Low-density direct correlation function and structure factor

To leading order in the number density ρ, the direct correlation function c(r) of a classical fluid equals the Mayer function f(r) of its pair potential, and the structure factor is S(k) = 1 + ρ f̂(k) + O(ρ²), where f̂ is the Fourier transform of f. Both results follow, together with their first corrections, from the four premises below.

1. Premises and conventions

(P1) The system consists of identical classical particles in three dimensions, in equilibrium at temperature T. We write β = 1/(k_B T), with k_B the Boltzmann constant. The letter k without a subscript is a wave number.

(P2) The potential energy U_N of N particles is the sum of v(r_ij) over all pairs i < j. The pair potential v is a function of the distance r_ij and is independent of density. For particles in a solvent, v is the effective pair potential at fixed chemical potential of the solvent, and the pressure P below is the osmotic pressure.

(P3) The potential is stable: there is a constant u₀ such that U_N ≥ −N u₀ for all N and all configurations. Its Mayer function

f(r) = exp[−βv(r)] − 1   (1)

is absolutely integrable, that is, ∫|f(r)| d³r is finite.

(P4) The particles occupy a cube of volume V and are described by the grand canonical ensemble with chemical potential μ. The activity is z = exp(βμ)/Λ³, with Λ the thermal wavelength, so z has the dimension of a number density. The limit V → ∞ is taken at fixed z and T, and z is small enough for the series below to converge.

Under P1 to P3, the convergence theorems of Penrose and Ruelle guarantee that such a range of z exists. Within it the pressure and the particle densities are convergent power series in z, the bulk fluid is uniform and isotropic, and the series for the pair correlations may be integrated over the separation term by term.

The Fourier transform of a spherically symmetric function a(r) is defined as

â(k) = ∫ a(r) exp(−i k·r) d³r = 4π ∫₀^∞ r² a(r) [sin(kr)/(kr)] dr.   (2)

The second form follows in polar coordinates with the axis along the wave vector. The azimuth gives 2π, and the integral of exp(−ikru) over the direction cosine u from −1 to 1 gives 2 sin(kr)/(kr).

The convolution of two functions is (a₁∗a₂)(r) = ∫ a₁(|r − r′|) a₂(r′) d³r′. By the convolution theorem, its transform is the product of the two transforms.

The labels 1, 2, 3 stand for particle positions, d1 stands for d³r₁, and f₁₂ stands for f(r₁₂). By P2 and (1), the Boltzmann factor exp(−βU_N) is the product of the factors 1 + f_ij over all pairs.

2. Structure factor and Ornstein-Zernike relation

The grand partition function is

Ξ = Σ_N (z^N/N!) ∫ exp(−βU_N) d1…dN,   (3)

where N runs from 0 upward. The n-particle density ρ⁽ⁿ⁾ is the mean density of ordered sets of n distinct particles at the positions 1, …, n. Among N particles there are N!/(N − n)! such sets. With m = N − n, this factor turns 1/N! into 1/m!, so

ρ⁽ⁿ⁾(1, …, n) = (1/Ξ) Σ_m (zⁿ⁺ᵐ/m!) ∫ exp(−βU_(n+m)) d(n+1)…d(n+m),   (4)

where m runs from 0 upward. In the bulk, ρ⁽¹⁾ is the constant ρ = ⟨N⟩/V. The pair distribution function g and the total correlation function h are defined by

ρ⁽²⁾(1, 2) = ρ² g(r₁₂),   h(r) = g(r) − 1.   (5)

Let n_k = Σ_j exp(−i k·r_j) be a Fourier component of the microscopic density. We define the static structure factor as its variance per particle:

S(k) = [⟨|n_k|²⟩ − |⟨n_k⟩|²]/⟨N⟩.   (6)

Being a variance, S cannot be negative. At k = 0, n_k is the particle number N, so S(0) = (⟨N²⟩ − ⟨N⟩²)/⟨N⟩.

The quantity |n_k|² is a double sum over particles i and j. The terms with i = j contribute ⟨N⟩ to its average. The terms with i ≠ j contribute the double integral of ρ⁽²⁾(1, 2) exp[−i k·(r₁ − r₂)]. The subtracted term |⟨n_k⟩|² is the same integral with ρ⁽¹⁾(1) ρ⁽¹⁾(2) in place of ρ⁽²⁾. By (5), the difference of the two integrands in the bulk contains ρ² h(r₁₂). For large V, the integral over the separation gives ρ² ĥ(k) and the remaining integral gives V. Dividing by ⟨N⟩ = ρV leaves

S(k) = 1 + ρ ĥ(k).   (7)

The direct correlation function c is defined by the Ornstein-Zernike relation

h = c + ρ c∗h.   (8)

Its transform is ĥ = ĉ + ρ ĉ ĥ. Hence (1 − ρĉ)(1 + ρĥ) = 1 + ρ(ĥ − ĉ − ρĉĥ) = 1, and with (7)

S(k) = 1/[1 − ρ ĉ(k)].   (9)

3. Expansion of the pair distribution function

We abbreviate b = f̂(0) = ∫ f(r) d³r, which is finite by P3. The terms N = 0, 1 and 2 of (3) are

Ξ = 1 + zV + (z²/2) [V² + ∫∫ f₁₂ d1 d2] + O(z³),   (10)

so that 1/Ξ = 1 − zV + O(z²).

For the one-particle density, the terms m = 0 and 1 of (4) give

ρ⁽¹⁾(1) = [z + z² ∫ (1 + f₁₂) d2 + O(z³)] [1 − zV + O(z²)]
        = z + z² ∫ f₁₂ d2 + O(z³).

The two terms z²V have cancelled, so the limit V → ∞ can be taken:

ρ = z + b z² + O(z³).   (11)

Since dρ/dz = 1 at z = 0, this series can be inverted near the origin, and a remainder of order zⁿ is also of order ρⁿ. Putting z = ρ in the quadratic term gives

z = ρ − b ρ² + O(ρ³).   (12)

For the two-particle density, the term m = 0 of (4) contains the factor 1 + f₁₂. The term m = 1 contains the same factor and two more, which link particles 1 and 2 to a third particle. After multiplication by 1/Ξ, with V written as ∫ d3,

ρ⁽²⁾(1, 2) = z² (1 + f₁₂) {1 + z ∫ [(1 + f₁₃)(1 + f₂₃) − 1] d3 + O(z²)}.

The integrand equals f₁₃ + f₂₃ + f₁₃f₂₃. For V → ∞, each of the first two terms integrates to b. The third integrates to the convolution of f with itself, which we call w:

w(r₁₂) = ∫ f₁₃ f₂₃ d3 = (f∗f)(r₁₂).   (13)

Stability applied to two particles bounds v from below, so f is bounded. As f is also integrable, w is both bounded and integrable. We now have

ρ⁽²⁾ = z² (1 + f) [1 + z(2b + w) + O(z²)].

From (11), ρ² = z² [1 + 2bz + O(z²)]. In the ratio g = ρ⁽²⁾/ρ², the factor z² and the terms 2bz cancel. Replacing z by ρ in the remaining first-order term yields

g(r) = [1 + f(r)] [1 + ρ w(r) + O(ρ²)].   (14)

Thus g tends to the Boltzmann factor exp(−βv) of an isolated pair as ρ → 0. Subtracting 1 gives

h(r) = f(r) + ρ [1 + f(r)] w(r) + O(ρ²).   (15)

4. The direct correlation function

We write (8) as c = h − ρ c∗h and substitute it repeatedly into itself:

c = h − ρ h∗h + ρ² h∗h∗h − …

The integral of the modulus of a convolution is at most the product of the integrals of the moduli of its factors. The series therefore converges when ρ ∫|h| d³r < 1. This condition is met at small enough ρ, because ∫|h| d³r tends to the finite value ∫|f| d³r.

In the term ρ h∗h, replacing h by f makes an error of order ρ², and f∗f = w. With (15),

c = f + ρ (1 + f) w − ρ w + O(ρ²).

The terms ρw cancel, leaving

c(r) = f(r) + ρ f(r) w(r) + O(ρ²).   (16)

To leading order, therefore,

c(r) = f(r) = exp[−v(r)/(k_B T)] − 1.   (17)

Equations (15) and (16) show that h and c have the same low-density limit and differ at first order by ρw, the correlation passed from particle 1 to particle 2 through a third particle. If v vanishes beyond a distance d, so does f, and both terms of (16) vanish there. The convolution w can be nonzero out to 2d, so at first order h can reach twice as far as c.

5. The structure factor

Let c₁(r) = f(r) w(r) denote the first-order coefficient in (16), so that ĉ = f̂ + ρ ĉ₁ + O(ρ²). Expanding (9) as a geometric series, S = 1 + ρĉ + ρ²ĉ² + …, and collecting powers of ρ gives

S(k) = 1 + ρ f̂(k) + ρ² [f̂(k)² + ĉ₁(k)] + O(ρ³).   (18)

The same expression follows from (7) and (15), since (1 + f) w = w + c₁ and the transform of w = f∗f is f̂². Truncated after the linear term, it reads

S(k) = 1 + ρ f̂(k) + O(ρ²)
     = 1 + 4πρ ∫₀^∞ r² {exp[−βv(r)] − 1} [sin(kr)/(kr)] dr + O(ρ²).   (19)

For an ideal gas f = 0, and S = 1 at every k.

Inserting c = f in (9) without expanding gives 1/(1 − ρf̂). This expression agrees with (18) through first order. At second order it contains f̂² but lacks ĉ₁, so its error is of order ρ², like that of (19).

6. The long-wavelength limit

The pressure is given by βP = (ln Ξ)/V in the limit V → ∞. Applying ln(1 + y) = y − y²/2 + … to (10) cancels the term z²V²/2, and the double integral of f₁₂ divided by V tends to b. Hence

βP = z + (b/2) z² + O(z³).

Substituting (12) gives βP = ρ − bρ² + (b/2)ρ² + O(ρ³). This is the virial expansion

βP = ρ + B₂ρ² + O(ρ³),   B₂ = −f̂(0)/2 = −2π ∫₀^∞ r² f(r) dr,   (20)

in which B₂ is the second virial coefficient. Setting k = 0 in (19) and using f̂(0) = −2B₂ gives

S(0) = 1 − 2B₂ρ + O(ρ²).   (21)

The number fluctuations lead to the same result. Differentiating (3) at fixed T and V gives ⟨N⟩ = z ∂(ln Ξ)/∂z and ⟨N²⟩ − ⟨N⟩² = z ∂⟨N⟩/∂z. Per unit volume, the first relation is ρ = z ∂(βP)/∂z, and the second gives S(0) = (z/ρ) ∂ρ/∂z. Eliminating z/ρ between them yields the compressibility equation

S(0) = k_B T (∂ρ/∂P)_T = ρ k_B T κ_T,   (22)

where κ_T = (1/ρ)(∂ρ/∂P)_T is the isothermal compressibility. By (20), β ∂P/∂ρ = 1 + 2B₂ρ + O(ρ²), and the reciprocal of this reproduces (21).

At small enough density, a positive B₂ therefore makes the number fluctuations and the compressibility smaller than those of an ideal gas of the same density and temperature. A negative B₂ makes them larger.

7. Hard spheres

For hard spheres of diameter σ, v is infinite for r < σ and zero otherwise. Then f = −1 for r < σ and f = 0 otherwise, at every temperature. P3 is satisfied, because v ≥ 0 and ∫|f| d³r = 4πσ³/3. We introduce the volume fraction η and the reduced wave number x:

η = πρσ³/6,   x = kσ.

By (2) and one integration by parts,

f̂(k) = −(4π/k) ∫₀^σ r sin(kr) dr
      = −(4π/k³) (sin x − x cos x)
      = −4πσ³ j₁(x)/x,   (23)

where j₁(x) = (sin x − x cos x)/x² is the spherical Bessel function of order 1. Since 4πρσ³ = 24η, equation (19) becomes

S(k) = 1 − 24η j₁(kσ)/(kσ) + O(η²).   (24)

The Taylor series of the sine and cosine give sin x − x cos x = x³/3 − x⁵/30 + …, so j₁(x)/x = 1/3 − x²/30 + …. At small x the first-order structure factor is thus 1 − 8η + (4/5)ηx² + …, and

S(0) = 1 − 8η + O(η²).   (25)

Equation (20) gives B₂ = 2πσ³/3, which is four times the volume of one sphere. Hence 2B₂ρ = 8η, in agreement with (21).

The first-order curve first reaches 1 at the first positive zero of j₁. This zero solves tan x = x and lies at x₀ = 4.493. The slope of the curve is

dS/dx = 24η j₂(x)/x,   j₂(x) = [(3 − x²) sin x − 3x cos x]/x³.

The curve therefore rises from x = 0 to a first maximum at the first positive zero of j₂, which is x_m = 5.763. Its height there is 1 + 0.689 η. Neither x₀ nor x_m contains η, so at this order the diameter fixes the positions of these features and the density fixes their amplitude.

8. The second-order term for hard spheres

In (13), the product f₁₃f₂₃ equals 1 when particle 3 lies within σ of both other particles, and it is zero otherwise. Thus w(r) is the overlap volume of two balls of radius σ whose centres are a distance r apart. It vanishes for r ≥ 2σ. For r < 2σ the overlap consists of two equal caps, each made of discs of area π(σ² − y²), where y runs from r/2 to σ:

w(r) = 2π ∫ (σ² − y²) dy = (4πσ³/3) (1 − 3s/4 + s³/16),   s = r/σ.

Multiplying by ρ gives

ρ w = η q(s),   q(s) = 8 − 6s + s³/2 = (2 − s)² (4 + s)/2.   (26)

In (15), the factor 1 + f removes the region s < 1 and equals 1 elsewhere. Transforming the remainder with (2) and inserting it in (7), again with 4πρσ³ = 24η, gives

S(k) = 1 − 24η j₁(x)/x + η² D(x) + O(η³),
D(x) = 24 ∫₁² s² q(s) [sin(xs)/(xs)] ds.   (27)

At x = 0 the integral is 56/3 − 45/2 + 21/4 = 17/12. Therefore D(0) = 34 and

S(0) = 1 − 8η + 34η² + O(η³).   (28)

Equation (18) gives the same coefficient. Its first second-order term is ρ² f̂(0)² = 64η². Since c₁ = −w inside the core and c₁ = 0 outside, the other is ρ² ĉ₁(0) = −24η² ∫₀¹ s² q(s) ds = −24η² × 5/4 = −30η². The two add up to 34η².

The factored form in (26) shows that q is not negative, and the modulus of sin(xs)/(xs) is at most 1. Hence |D(x)| ≤ 34 for all x, and the second-order term omitted from (24) is at most 34η² in modulus at any wave number. At k = 0 its modulus relative to the first-order term is 34η²/(8η) = 17η/4.

9. Numerical illustration: sterically stabilised silica spheres

We model a suspension of sterically stabilised silica spheres as identical hard spheres. The stabilising layer is treated as an impenetrable shell, attractions are set to zero, and the solvent enters as stated in P2. The diameter, shell included, is an assumed parameter, σ = 100 nm. The volume fraction, referred to this diameter, is η = 0.02, and the temperature is T = 300 K. All values below belong to this model.

The number density is ρ = 6η/(πσ³) = 3.82 × 10¹⁹ m⁻³, and the second virial coefficient is B₂ = 2πσ³/3 = 2.09 × 10⁶ nm³. Their product gives 2B₂ρ = 8η = 0.160. By (20), the osmotic pressure through second order in density is ρk_BT(1 + 4η) = 0.171 Pa, compared with the ideal value ρk_BT = 0.158 Pa.

The table lists the first-order structure factor from (24), the second-order term from (27), and their sum.

kσ      k (nm⁻¹)    S, first order    η²D        Sum
0       0           0.8400            0.0136     0.8536
1       0.0100      0.8554            0.0099     0.8654
2       0.0200      0.8955            0.0026     0.8981
3       0.0300      0.9447            -0.0019    0.9428
4       0.0400      0.9861            -0.0017    0.9843
5.76    0.0576      1.0138            0.0007     1.0145
8       0.0800      0.9980            0    0.9979

To first order, S rises from 0.840 at k = 0, passes through 1 at k = x₀/σ = 0.0449 nm⁻¹, and reaches its first maximum of 1.014 at k = x_m/σ = 0.0576 nm⁻¹. The wavelength 2π/k at this maximum is 109 nm. It is set by the diameter and is shorter than the mean spacing ρ^(−1/3) = 297 nm.

By (22), S(0) is the ratio of the osmotic compressibility to its ideal value. The first-order result (25) puts this ratio at 0.840, a reduction of 16 %. The second-order term adds 0.0136, which is 8.5 % of that reduction, and gives S(0) = 0.854 through order η².

The dip of S below the ideal-gas value 1 is deepest at k = 0, where the second-order term also lifts it most. The plot shows S against kσ for hard spheres at η = 0.02, to first order from (24) and through second order from (27). Beyond the crossing at x₀ the two curves nearly coincide, passing through a low maximum near x_m and then oscillating about 1 with decreasing amplitude.

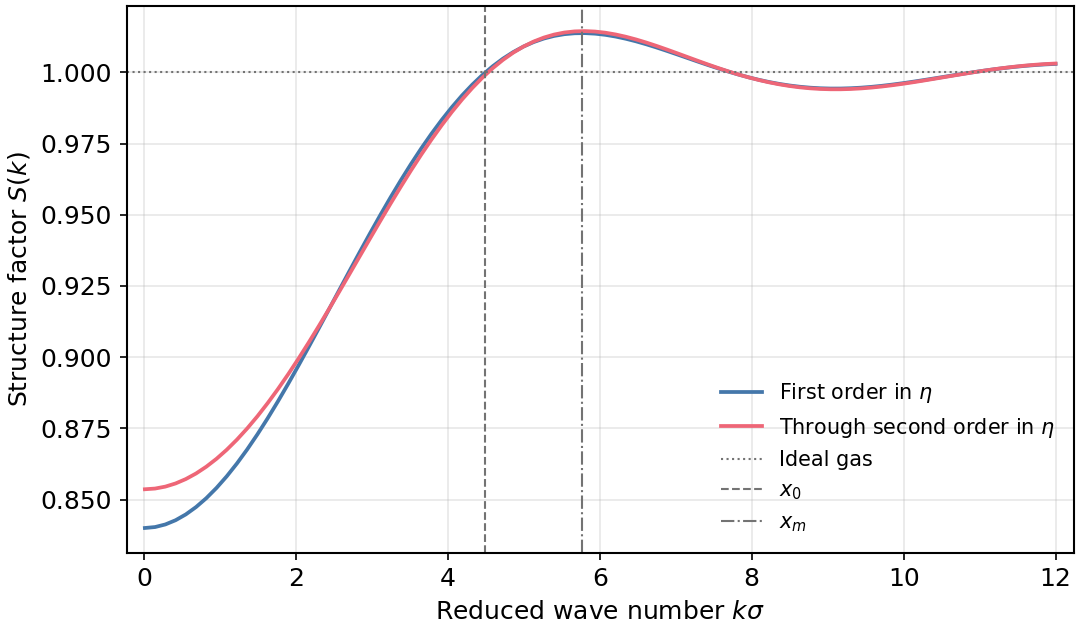

